# Nitrogen threshold for converting SiC to silicon nitride and carbon

Dear colleague,

Your 4H-SiC sample is annealed in 1 bar of N$_2$ at 1300 °C, and you ask above which nitrogen pressure the reaction

$$3\,\mathrm{SiC}(s) + 2\,\mathrm{N_2}(g) \rightarrow \mathrm{Si_3N_4}(s) + 3\,\mathrm{C}(s) \tag{1}$$

is driven to the right. The first derivation below is wrong, and so is its answer. The fault lies in a single line, which I then locate and mend.

## Premises and model values

Nitrogen is an ideal gas of partial pressure $p$, and the standard pressure is $p_0 =$ 1 bar. The three solids are pure phases with unit activity, and their chemical potentials are taken as independent of pressure. The temperature is $T =$ (1300 + 273.15) K = 1573.15 K, and $R$ is the gas constant.

The Gibbs energies of formation $\Delta G_f$ refer to one mole of formula units at the temperature $T$. The reference states are N$_2$ gas at $p_0$, graphite, and one common reference state of silicon for both compounds. The carbon in reaction (1) is graphite. Nitrogen at $p_0$ and graphite then have zero Gibbs energy of formation, and the standard Gibbs energy of reaction (1) is

$$\Delta G^\circ = \Delta G_f(\mathrm{Si_3N_4}) - 3\,\Delta G_f(\mathrm{SiC}). \tag{2}$$

For numbers I use a model with two assumed values at this temperature: −220 kJ/mol for $\Delta G_f(\mathrm{Si_3N_4})$ and −60 kJ/mol for $\Delta G_f(\mathrm{SiC})$. Equation (2) gives $\Delta G^\circ =$ −40 kJ/mol. All thresholds below are therefore those of the model. Your own data for the two compounds can be put into the same formulas.

## The wrong attempt

*This section contains the error, and its result (5) is false.*

The Gibbs energy of reaction is $\Delta_r G = \Delta G^\circ + RT\ln Q$. With unit activities of the solids, the reaction quotient is $Q = (p/p_0)^{-2}$, so that

$$\Delta_r G = \Delta G^\circ - 2RT\ln\frac{p}{p_0}. \tag{3}$$

At the threshold $\Delta_r G = 0$, which means

$$2RT\ln\frac{p_{\mathrm{th}}}{p_0} = \Delta G^\circ. \tag{4}$$

Division by $RT$ and exponentiation give

$$p_{\mathrm{wrong}} = p_0\exp\!\left[\frac{\Delta G_f(\mathrm{Si_3N_4}) - 3\,\Delta G_f(\mathrm{SiC})}{RT}\right] \qquad\text{(wrong)}. \tag{5}$$

In the model this is 0.0470 bar. The attempt concludes that nitrogen diluted with argon to a partial pressure of 0.1 bar would still convert SiC to the nitride.

## The symptom

Write the same reaction for one mole of nitrogen:

$$\tfrac32\,\mathrm{SiC} + \mathrm{N_2} \rightarrow \tfrac12\,\mathrm{Si_3N_4} + \tfrac32\,\mathrm{C}. \tag{6}$$

Every coefficient is halved, so the standard Gibbs energy is $\Delta G^\circ/2$. The recipe of the wrong attempt, "standard Gibbs energy of the reaction divided by $RT$", now returns $p_0\exp[\Delta G^\circ/(2RT)]$, or 0.217 bar. The furnace holds the same solids and the same gas in both cases, yet the recipe gives two thresholds. A pressure at which phases coexist cannot depend on the multiple in which the chemist writes the equation. The recipe is therefore faulty.

An anneal at $p = p_0$ doesn't expose the fault. There the logarithm in equation (3) vanishes, and the direction of the reaction follows from the sign of $\Delta G^\circ$ alone. Halving or doubling the exponent leaves its sign unchanged, so for negative $\Delta G^\circ$ both the right and the wrong threshold lie below $p_0$. Your setting is of this kind: both formulas predict nitride at 1 bar in the model, and the wrong one gets the right verdict with a wrong margin.

## The faulty line

The fault is the step from equation (4) to equation (5). The left side of (4) carries the factor $2RT$, because two moles of nitrogen are consumed. Division by $RT$ leaves $2\ln(p_{\mathrm{th}}/p_0)$, and the attempt treats this as $\ln(p_{\mathrm{th}}/p_0)$. The division by the two moles of nitrogen has been dropped.

Substitution confirms the location. Equation (5) says $RT\ln(p_{\mathrm{wrong}}/p_0) = \Delta G^\circ$. Put into equation (3), this gives

$$\Delta_r G(p_{\mathrm{wrong}}) = \Delta G^\circ - 2\Delta G^\circ = -\Delta G^\circ. \tag{7}$$

At a true threshold the result would be zero. In the model it is 40 kJ/mol, a positive value. At the pressure that the attempt calls its threshold, reaction (1) is driven to the left, and nitride with carbon would turn back into SiC and nitrogen.

## The mended derivation

I start from the chemical potentials, so that the origin of the factor 2 is visible. For an ideal gas at constant temperature, $d\mu = (RT/p)\,dp$. Integration from $p_0$ to $p$ gives

$$\mu_{\mathrm{N_2}}(p) = \mu^\circ_{\mathrm{N_2}} + RT\ln\frac{p}{p_0}. \tag{8}$$

Let reaction (1) advance by $d\xi$. The amounts change by $-3\,d\xi$ for SiC, $-2\,d\xi$ for N$_2$, $+d\xi$ for Si$_3$N$_4$ and $+3\,d\xi$ for carbon. At constant temperature and total pressure, $dG = \sum_i \mu_i\,dn_i$, hence

$$\frac{dG}{d\xi} = \mu_{\mathrm{Si_3N_4}} + 3\mu_{\mathrm{C}} - 3\mu_{\mathrm{SiC}} - 2\mu_{\mathrm{N_2}}. \tag{9}$$

The definitions of the formation energies are

$$\mu_{\mathrm{SiC}} = \mu_{\mathrm{Si}} + \mu_{\mathrm{C}} + \Delta G_f(\mathrm{SiC}),$$

$$\mu_{\mathrm{Si_3N_4}} = 3\mu_{\mathrm{Si}} + 2\mu^\circ_{\mathrm{N_2}} + \Delta G_f(\mathrm{Si_3N_4}).$$

When these and equation (8) are inserted into (9), the potentials of silicon, carbon and standard nitrogen cancel. What remains is

$$\frac{dG}{d\xi} = \Delta G_f(\mathrm{Si_3N_4}) - 3\,\Delta G_f(\mathrm{SiC}) - 2RT\ln\frac{p}{p_0}. \tag{10}$$

The reaction is driven to the right when this derivative is negative. Since $2RT$ is positive, division by it preserves the inequality:

$$\ln\frac{p}{p_0} > \frac{\Delta G_f(\mathrm{Si_3N_4}) - 3\,\Delta G_f(\mathrm{SiC})}{2RT}.$$

The threshold is therefore

$$\boxed{\,p_{\mathrm{th}} = p_0\exp\!\left[\frac{\Delta G_f(\mathrm{Si_3N_4}) - 3\,\Delta G_f(\mathrm{SiC})}{2RT}\right]\,} \tag{11}$$

Above $p_{\mathrm{th}}$ the conversion lowers the Gibbs energy. Below it the reverse reaction does. At $p_{\mathrm{th}}$ the three solids and the gas are in equilibrium. In the model, $p_{\mathrm{th}} =$ 0.217 bar.

The symptom is cured as well. If reaction (1) is multiplied by any positive number $\lambda$, the numerator of the exponent becomes $\lambda\,\Delta G^\circ$ and the amount of nitrogen becomes $2\lambda$. The factor $\lambda$ cancels, and reactions (1) and (6) give the same threshold.

## A check with a sealed tube

A second route reaches the threshold by minimising the Helmholtz energy. Seal an ample amount of SiC with $n_0$ moles of nitrogen in a rigid tube at constant temperature. Neglect the volume of the solids, so that the gas volume $V$ is constant. The equilibrium state then minimises the Helmholtz energy. The gas contributes $n\mu_{\mathrm{N_2}} - pV$ with $pV = nRT$, and after an extent $\xi$ the total is

$$F(\xi) = F_0 + \xi\,\Delta G^\circ + nRT\left[\ln\frac{nRT}{Vp_0} - 1\right], \qquad n = n_0 - 2\xi, \tag{12}$$

where $F_0$ does not depend on $\xi$. The first derivative is $\Delta G^\circ - 2RT\ln(p/p_0)$, and the second is $4RT/n$, which is positive. The stationary point is thus a minimum, and it lies at the pressure of equation (11).

If the model tube starts at 1 bar, measured at the annealing temperature, nitrogen is consumed until 0.217 bar remains. That is a loss of 78.3 per cent of the gas. The wrong formula would have predicted a loss of 95.3 per cent.

## The size of the error in your setting

Dividing equation (5) by equation (11) gives

$$\frac{p_{\mathrm{wrong}}}{p_{\mathrm{th}}} = \exp\!\left(\frac{\Delta G^\circ}{2RT}\right) = \frac{p_{\mathrm{th}}}{p_0}. \tag{13}$$

The slip squares the ratio of threshold to standard pressure. For the model at 1300 °C:

| Quantity | Right | Wrong |
|---|---|---|
| Threshold pressure (bar) | 0.217 | 0.0470 |
| Furnace pressure divided by threshold | 4.61 | 21.3 |
| Verdict at 1 bar N$_2$ | nitride | nitride |
| Verdict at 0.1 bar N$_2$ | SiC | nitride |

The wrong threshold is too low by a factor of 4.61. The error changes the verdict for every nitrogen pressure between the two thresholds, and the argon-diluted gas at 0.1 bar lies in that interval. There equation (10) gives 20.2 kJ/mol, which is positive, so the model keeps its SiC.

The right Gibbs energy of reaction (1), with $2RT$ before the logarithm, falls twice as steeply with $\ln p$ as the faulty one with $RT$; both are plotted for the model at 1300 °C with $\Delta G^\circ =$ −40 kJ/mol. The lines meet at $p_0$, where the slip is invisible, but cross zero at 0.217 bar and 0.0470 bar. Between these crossings they have opposite signs, as at the marked pressure of 0.1 bar.

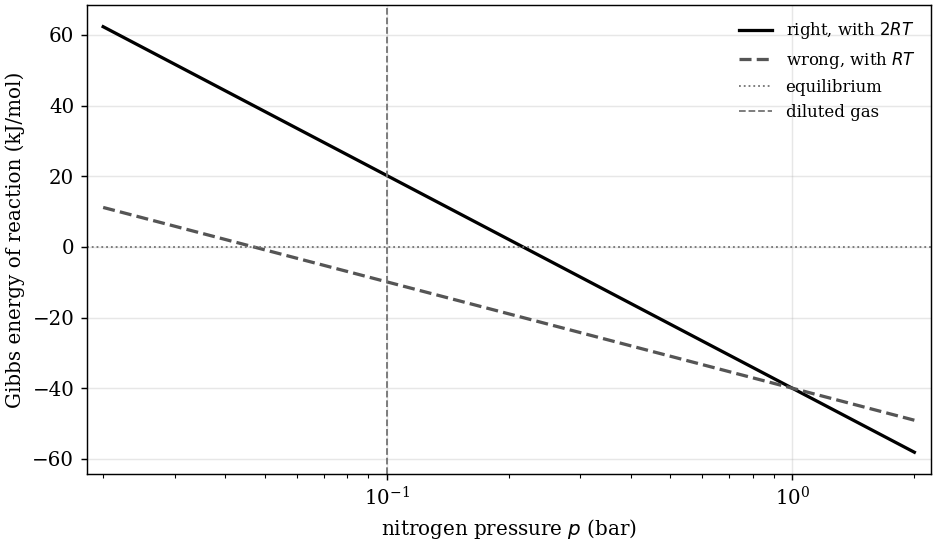

The slip also distorts how errors in the data propagate. Suppose $\Delta G_f(\mathrm{SiC})$ is raised by an assumed 5 kJ/mol. This amount enters three times, and equation (11) multiplies the threshold by 0.564. Equation (5) would multiply it by 0.318.

If you work backwards from a measured threshold, equation (11) gives

$$\Delta G^\circ = 2RT\ln\frac{p_{\mathrm{th}}}{p_0}. \tag{14}$$

With the 2 missing, you would infer half the reaction energy. From the model's threshold of 0.217 bar, the faulty formula returns −20 kJ/mol in place of −40 kJ/mol.